Dear colleague,

A state whose energy spectrum is bounded below cannot keep decaying exponentially, and a power-law threshold in its spectrum produces a power-law tail in time. I derive both statements here. I then apply them to a level coupled to a semi-infinite tight-binding chain, so that you have the time at which the tail takes over, and the signal left at that time, for a definite model.

**1. Premises and conventions**

The system is closed, has a self-adjoint, time-independent Hamiltonian $H$, and is prepared at $t=0$ in a normalised state $|d\rangle$. By the spectral theorem, the survival amplitude and the survival probability are

$$A(t)=\langle d|e^{-iHt/\hbar}|d\rangle=\int e^{-iEt/\hbar}\,d\mu(E),\qquad P(t)=|A(t)|^2. \tag{1}$$

Here $\mu$ is the energy distribution of the initial state, a positive measure of total weight one. Where it has a density I write $d\mu=\rho(E)\,dE$. Equation (1) defines $A$ for negative times too, with $A(-t)=A(t)^*$, so $|A|$ is an even function and does not exceed one.

The central premise is that $\mu$ has no weight below a finite energy $E_0$. The next three sections need nothing further, so they allow discrete levels as well as continua. Complex powers and roots are taken on the principal branch, and $\Gamma$ denotes Euler's gamma function.

**2. The lower bound makes the amplitude analytic**

Remove the phase belonging to $E_0$ by defining

$$f(t)=e^{iE_0t/\hbar}A(t)=\int_{E\ge E_0} e^{-i(E-E_0)t/\hbar}\,d\mu(E). \tag{2}$$

On the real axis $|f|=|A|$. Now let the time be complex, $t=t'-it''$ with $t''\ge0$. The integrand has modulus $e^{-(E-E_0)t''/\hbar}$, which is at most one because $E\ge E_0$. Hence $|f|\le1$ in the closed lower half-plane, and $f$ is continuous there by dominated convergence.

For $t''>0$ the time derivative of the integrand has modulus $y\,e^{-yt''}$, with $y=(E-E_0)/\hbar$, and this is at most $1/(e\,t'')$ for all energies. We may therefore differentiate under the integral, and $f$ is analytic in the open lower half-plane.

Finally, choose any time $\tau>0$. At $t=-i\tau$ the integrand is real and positive, so $0<f(-i\tau)\le1$. The number

$$K(\tau)=-\ln f(-i\tau)=-\ln\int e^{-(E-E_0)\tau/\hbar}\,d\mu(E) \tag{3}$$

is thus finite and non-negative.

**3. The Paley–Wiener criterion**

Map the unit disc $|\zeta|<1$ onto the lower half-plane by

$$t(\zeta)=-i\tau\,\frac{1+\zeta}{1-\zeta},\qquad F(\zeta)=f\big(t(\zeta)\big).$$

The function $F$ is analytic in the disc, obeys $|F|\le1$, and has the nonzero central value $F(0)=e^{-K}$. Jensen's formula, which holds for an analytic function that does not vanish at the centre, gives on a circle of radius $R<1$

$$\frac1{2\pi}\int_0^{2\pi}\ln|F(Re^{i\varphi})|\,d\varphi=\ln|F(0)|+\sum_{|\zeta_k|<R}\ln\frac{R}{|\zeta_k|},$$

where the $\zeta_k$ are the zeros of $F$, counted with multiplicity. Each term of the sum is positive. Dropping the sum and reversing the signs leaves

$$\frac1{2\pi}\int_0^{2\pi}\Big(-\ln|F(Re^{i\varphi})|\Big)\,d\varphi\le K. \tag{4}$$

The integrand is non-negative, because $|F|\le1$. By the continuity of $f$, it tends to its boundary value as $R\to1$ for each $0<\varphi<2\pi$. Fatou's lemma states that the integral of such a limit of non-negative functions cannot exceed the lower limit of their integrals, so (4) holds at $R=1$ as well.

On that circle $t=\tau\cot(\varphi/2)$, which runs once along the real axis, and $|d\varphi|=2\tau\,|dt|/(t^2+\tau^2)$. Since $-\ln|A|=\big|\ln|A|\big|$, we obtain

$$\boxed{\;\frac{\tau}{\pi}\int_{-\infty}^{\infty}\frac{\big|\ln|A(t)|\big|}{t^2+\tau^2}\,dt\le K(\tau)<\infty.\;} \tag{5}$$

With time measured in units of $\tau$, this says that $\int\big|\ln|A|\big|\,dt/(1+t^2)$ is finite. That is the Paley–Wiener criterion, here with an explicit upper bound fixed by the energy distribution.

**4. Exponential decay must end**

Suppose that your survival probability stays below an exponential during some interval,

$$P(t)\le Ce^{-\gamma t}\quad\text{for }0\le t\le T, \tag{6}$$

with a rate $\gamma>0$ and a constant $C\ge1$. Then $-\ln|A|\ge(\gamma t-\ln C)/2$ in that interval. The integrand of (5) is even and non-negative, so we may double the positive half and discard the times beyond $T$:

$$K\ge\frac{\tau}{\pi}\int_0^T\frac{\gamma t-\ln C}{t^2+\tau^2}\,dt=\frac{\gamma\tau}{2\pi}\ln\!\Big(1+\frac{T^2}{\tau^2}\Big)-\frac{\ln C}{\pi}\arctan\frac{T}{\tau}.$$

The arctangent is less than $\pi/2$, so the subtracted term is at most $\tfrac12\ln C$. Solving for $T$ gives

$$T\le T_{\max}=\tau\left[\exp\!\Big(\frac{2\pi K+\pi\ln C}{\gamma\tau}\Big)-1\right]^{1/2}. \tag{7}$$

The right side is finite, so (6) cannot hold for all positive times. Nor can it hold for all times after some $t_0$: because $P\le1$, enlarging $C$ to at least $e^{\gamma t_0}$ would extend it back to $t=0$. This is Khalfin's theorem. For every $\gamma>0$, the product $e^{\gamma t}P(t)$ is unbounded as $t\to\infty$.

The lower bound on the energy cannot be dropped from the premises. Fourier inversion of the purely exponential amplitude $e^{-iE_rt/\hbar-\gamma|t|/2}$, with real $E_r$, gives the Lorentzian

$$\rho(E)=\frac{\hbar\gamma/2\pi}{(E-E_r)^2+(\hbar\gamma/2)^2},$$

which has weight at arbitrarily negative energies.

**5. The threshold fixes the tail**

To find what replaces the exponential I need a further premise. Let $\mu$ have a density of the form

$$\rho(E_0+x)=x^{\nu}q(x),\qquad \nu>-1,\qquad q(0)=c>0, \tag{8}$$

where $q$ is infinitely differentiable for $x\ge0$, and where $q$ and each of its derivatives fall at least exponentially at large $x$. The condition on $\nu$ makes the density integrable at the threshold. Choose any energy $W>0$ and split off a piece with the same threshold:

$$\rho(E_0+x)=c\,x^\nu e^{-x/W}+r(x).$$

The first piece is transformed by Euler's integral, $\int_0^\infty x^\nu e^{-px}dx=\Gamma(\nu+1)\,p^{-\nu-1}$, valid for $\operatorname{Re}p>0$:

$$\int_0^\infty c\,x^\nu e^{-x/W}e^{-ixt/\hbar}\,dx=\frac{c\,\Gamma(\nu+1)}{(1/W+it/\hbar)^{\nu+1}}. \tag{9}$$

As $t\to+\infty$ the bracket in the denominator approaches $(t/\hbar)\,e^{i\pi/2}$ in ratio, and $W$ drops out of the leading term.

For the remainder, note that $q(x)-ce^{-x/W}$ is smooth and vanishes at $x=0$. Therefore $r$ is $x^{\nu+1}$ times a smooth function, and its $k$th derivative is $O(x^{\nu+1-k})$ near the threshold. Let $n$ be the integer with $\nu+1\le n<\nu+2$. The derivatives of orders $0$ to $n-1$ vanish at both ends of the range, and the $n$th is integrable because $\nu+1-n>-1$. Integrating by parts $n$ times thus produces no boundary terms:

$$\int_0^\infty r(x)\,e^{-ixt/\hbar}\,dx=\Big(\frac{\hbar}{it}\Big)^{n}\int_0^\infty r^{(n)}(x)\,e^{-ixt/\hbar}\,dx.$$

The last integral tends to zero by the Riemann–Lebesgue lemma. Since $n\ge\nu+1$, the remainder is $o(t^{-\nu-1})$, meaning that it vanishes faster than $t^{-\nu-1}$. Restoring the phase removed in (2), we have

$$A(t)=c\,\Gamma(\nu+1)\Big(\frac{\hbar}{t}\Big)^{\nu+1}e^{-iE_0t/\hbar-i\pi(\nu+1)/2}+o(t^{-\nu-1}), \tag{10}$$

and hence, in the sense that the ratio of the two sides tends to one,

$$\boxed{\;|A(t)|\sim c\,\Gamma(\nu+1)\,(\hbar/t)^{\nu+1}.\;} \tag{11}$$

Now $\big|\ln|A|\big|$ grows as $(\nu+1)\ln t$, so the integral in (5) converges at large times, as it must.

A band with an upper edge $E_1$ requires one more step. Suppose that $\rho$ is smooth inside the band and has the form (8) near each edge, with $x=E_1-E$ at the upper one. Take a smooth function $\chi(E)$ equal to one near $E_0$ and zero near $E_1$. The pieces $\chi\rho$ and $(1-\chi)\rho$ each have a single threshold, and the argument above applies to each. At the upper edge the sign of $x$ in the exponent is reversed, so that edge adds a term like (10), with its own $c$ and $\nu$ and with the phase factor $e^{-iE_1t/\hbar+i\pi(\nu+1)/2}$. Equation (11) then gives the modulus of each edge's contribution, and the two contributions interfere.

**6. A level coupled to a semi-infinite chain**

Take one particle, a level $|d\rangle$ of energy $\varepsilon$, and orthonormal chain sites $|m\rangle$, $m=1,2,\dots$, of energy zero:

$$H=\varepsilon|d\rangle\langle d|-V\big(|d\rangle\langle1|+|1\rangle\langle d|\big)-J\sum_{m\ge1}\big(|m\rangle\langle m+1|+|m+1\rangle\langle m|\big).$$

The hopping energies $V$ and $J$ are positive. The standing waves $\sin mk$ of the uncoupled chain have energies $-2J\cos k$ and fill the band from $-2J$ to $2J$. I define $\lambda=V^2/J^2$ and $\delta=\varepsilon/J$, and restrict the parameters to

$$0<\lambda<1,\qquad \delta^2<4(1-\lambda). \tag{12}$$

Let $g(z)$ be the diagonal element of the resolvent of the uncoupled chain at its first site, and let $G(z)=\langle d|(z-H)^{-1}|d\rangle$. Removing the first site leaves an identical chain, so eliminating the other sites from the linear equations for each resolvent gives

$$g=\frac1{z-J^2g},\qquad G=\frac1{z-\varepsilon-V^2g}.$$

Put $z=J(w+1/w)$ with $0<|w|<1$, which covers the plane outside the band once. The quadratic equation for $g$ has the roots $w/J$ and $1/(Jw)$. A resolvent element behaves as $1/z$ at infinity, where $w\to0$, and this selects $g=w/J$. Consequently

$$G=\frac{w}{J\,[\,1-\delta w+(1-\lambda)w^2\,]}.$$

Under (12) the two zeros of the denominator are complex conjugates with product $1/(1-\lambda)>1$, so both lie outside the unit circle. Thus $G$ is analytic outside the band and bounded up to it. It follows that $\mu$ contains no bound state, that $E_0=-2J$, and that Stieltjes inversion gives the density as $\rho=-\operatorname{Im}G(E+i0)/\pi$.

Just above the band, $g=\big(E-i\sqrt{4J^2-E^2}\big)/2J^2$. Substitution yields

$$\rho(E)=\frac{\lambda}{2\pi}\,\frac{\sqrt{4J^2-E^2}}{D(E)}, \tag{13}$$

$$D(E)=\Big[\Big(1-\frac\lambda2\Big)E-\varepsilon\Big]^2+\frac{\lambda^2}{4}(4J^2-E^2)=(1-\lambda)E^2-(2-\lambda)\varepsilon E+\varepsilon^2+\lambda^2J^2.$$

At a small distance $x$ inside either edge, the square root approaches $2\sqrt{Jx}$. Also $D(\mp2J)=[(2-\lambda)J\pm\varepsilon]^2$, which is nonzero because (12) implies $|\delta|<2-\lambda$. Both edges therefore have $\nu=\tfrac12$, with coefficients

$$c_\mp=\frac{\lambda\sqrt J}{\pi\,[(2-\lambda)J\pm\varepsilon]^2}, \tag{14}$$

where $c_-$ belongs to the lower edge and $c_+$ to the upper. Adding the two edge terms, with $\Gamma(3/2)=\sqrt\pi/2$, gives

$$A(t)=\frac{\sqrt\pi}{2}\Big(\frac\hbar t\Big)^{3/2}\Big[c_-e^{i(2Jt/\hbar-3\pi/4)}+c_+e^{-i(2Jt/\hbar-3\pi/4)}\Big]+o(t^{-3/2}).$$

Its squared modulus is

$$P(t)=\frac\pi4\Big(\frac\hbar t\Big)^3\Big[c_-^2+c_+^2-2c_-c_+\sin\frac{4Jt}{\hbar}\Big]+o(t^{-3}). \tag{15}$$

You should therefore look for an inverse-cube tail, modulated at the angular frequency $4J/\hbar$ set by the bandwidth.

**7. The exponential stage and its end**

The exponential part of the decay comes from the zeros of $D$. With $s=\sqrt{4(1-\lambda)-\delta^2}$, these are $z_p=E_r-i\hbar\gamma/2$ and its conjugate, where

$$E_r=\frac{(2-\lambda)\,\varepsilon}{2(1-\lambda)},\qquad \hbar\gamma=\frac{\lambda sJ}{1-\lambda}. \tag{16}$$

From here on $\gamma$ denotes this rate. Assume in addition that $|E_r|<2J$, so that $z_p$ lies beneath the band.

In the strip $|\operatorname{Re}E|<2J$ the quantity $4J^2-E^2$ has a positive real part, so its square root is analytic there. For $t>0$ we can push the integration path in (1) downward, keeping its ends at $\pm2J$. The bottom segment vanishes through the factor $e^{-iEt/\hbar}$, leaving two vertical rays and a clockwise circuit of the pole:

$$A(t)=Ze^{-iz_pt/\hbar}-ie^{2iJt/\hbar}\!\int_0^\infty\!\rho(-2J-iy)\,e^{-yt/\hbar}dy+ie^{-2iJt/\hbar}\!\int_0^\infty\!\rho(2J-iy)\,e^{-yt/\hbar}dy. \tag{17}$$

The weight $Z$ is $-2\pi i$ times the residue of $\rho$ at $z_p$. Since $D'(z_p)=-i(1-\lambda)\hbar\gamma=-i\lambda sJ$, it equals

$$Z=\frac{\sqrt{4J^2-z_p^2}}{sJ}.$$

The pole term taken alone gives the probability $|Z|^2e^{-\gamma t}$. I define the crossover time $t_\times$ by equating this with the tail (15), averaged over its modulation:

$$|Z|^2e^{-\gamma t_\times}=\frac\pi4\,(c_-^2+c_+^2)\Big(\frac{\hbar}{t_\times}\Big)^3,\qquad t_\times>\frac3\gamma. \tag{18}$$

The function $t^3e^{-\gamma t}$ decreases monotonically beyond $3/\gamma$, so there is at most one such solution.

**8. Numerical illustration**

Read the sites as a model row of semiconductor quantum dots, with one orbital per dot and a single electron that starts on the end dot $|d\rangle$. I assume $J$ = 1 meV, $V$ = 0.5 meV and $\varepsilon$ = −1 meV, and all the numbers below belong to this model. They give $\lambda$ = 0.25 and satisfy (12).

Equation (16) places the resonance at $E_r$ = −1.17 meV, inside the band, with a width $\hbar\gamma$ = 0.471 meV. The lifetime is $1/\gamma$ = 1.40 ps, and the pole weight is $|Z|^2$ = 1.38. From (14), $c_-J^{3/2}$ = 0.141 and $c_+J^{3/2}$ = 0.0105, so the lower edge contributes more to the tail. The modulation has the period $\pi\hbar/2J$ = 1.03 ps and the relative amplitude $2c_-c_+/(c_-^2+c_+^2)$ = 0.148.

The table compares the full probability, obtained by numerical integration of (17), with the pole term and with the leading term of (15).

| Time (ps) | Full $P(t)$ | Pole term | Tail (15) |
|---|---|---|---|
| 2 | 0.347 | 0.328 | 5.97 × 10⁻⁴ |
| 5 | 0.0364 | 0.0383 | 4.06 × 10⁻⁵ |
| 10 | 9.75 × 10⁻⁴ | 0.00107 | 5.10 × 10⁻⁶ |
| 20 | 6.35 × 10⁻⁷ | 8.27 × 10⁻⁷ | 4.94 × 10⁻⁷ |
| 40 | 7.94 × 10⁻⁸ | 4.98 × 10⁻¹³ | 8.01 × 10⁻⁸ |
| 100 | 5.16 × 10⁻⁹ | 1.08 × 10⁻³¹ | 5.16 × 10⁻⁹ |

In the first two rows the pole term is within 10 per cent of the full probability. In the last row the tail formula is within 1 per cent of it.

To apply the general bound, choose $C$ = 2 and $\tau$ = 50 ps. Integrating (3) with the density (13) gives $K$ = 8.53, and (7) then forbids the inequality (6) to persist beyond $T_{\max}$ = 96.8 ps. The full solution respects this limit: at the earlier time of 40 ps, $P$ already exceeds $Ce^{-\gamma t}$ by a factor of 1.1 × 10⁵.

Finally, (18) gives $t_\times$ = 20.7 ps, or 14.8 lifetimes, where each side of that equation equals 5.1 × 10⁻⁷. To see the inverse-cube law take over in this model, you must follow the decay past that time and resolve survival probabilities below that value.

Time $t$ runs along the horizontal axis of the figure, which compares the full $P(t)$ with the pole term and the leading term of (15) on a logarithmic scale, for $J$ = 1 meV, $V$ = 0.5 meV and $\varepsilon$ = −1 meV. The full probability first follows the straight line of the pole term, then oscillates markedly around $t_\times$ = 20.7 ps, where the pole and edge amplitudes in (17) are comparable and interfere. At later times it leaves the exponential far below and approaches the modulated inverse-cube tail.

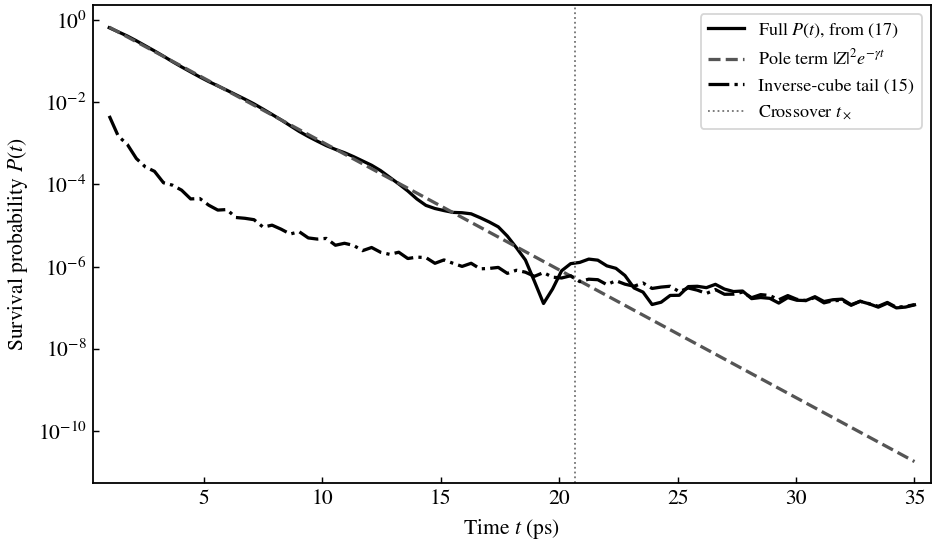

With best regards